We modelled a trimethylaluminium pulse flowing over the 30 cm long adsorbing floor of a duct, with irreversible one-site adsorption and rough typical parameters for aluminium oxide deposition. Far from the inlet, coverage grows faster after a slow start (Fig. 1a, grey solid curve). Vacant sites are only becoming scarcer, so the acceleration must come from a rising precursor supply. That supply is not plotted, but it can be recovered from Fig. 1b.

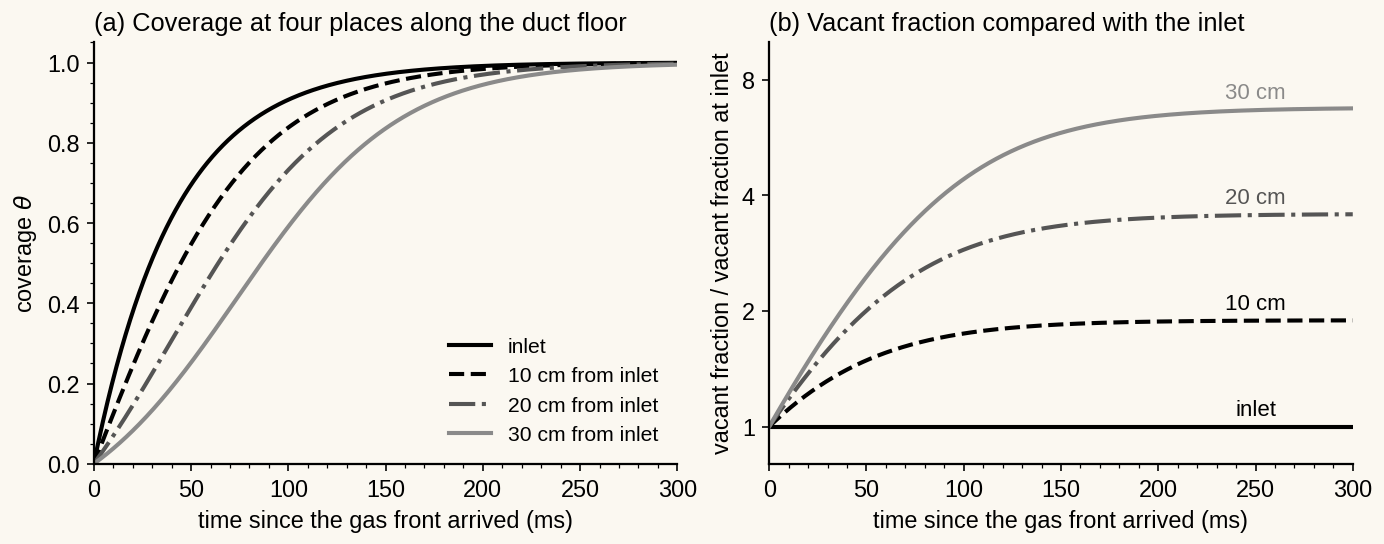

**Figure 1.** Calculated surface saturation along the duct. (a) Coverage θ, the adsorbed density relative to saturation. (b) Vacant fraction 1 − θ divided by its inlet value at the same local time; logarithmic axis. Time starts at each position when the gas front arrives. The model assumes plug flow, complete mixing across the duct and constant precursor density at the inlet.

Let $R$ be the ratio in Fig. 1b and $u$ the local gas-phase precursor density relative to the inlet. In this model, $\theta/(1-\theta)$ at each position remains a fixed fraction of its inlet value. Differentiating this relation in time, with an adsorption rate proportional to $u(1-\theta)$, shows that $u$ is proportional to $R$. Since $u$ approaches 1 at late times,

$$u(t)=\frac{R(t)}{R_{\mathrm{plateau}}}.$$

At 20 cm, for example, the curve starts at 1, passes 2 at about 50 ms and levels off near 3.6. The gas there therefore arrives with $1/3.6\approx0.28$ of the inlet density and has recovered to $2/3.6\approx0.56$ by 50 ms. The late ratio of vacant sites thus records how strongly the bare floor depleted the first gas to pass.

The same reading gives the recovery time at the far edge. Labelled ticks in Fig. 1b are factors of two apart, so the 30 cm curve lies one tick interval below its plateau when the precursor density there reaches half the inlet value; the time axis gives that moment directly.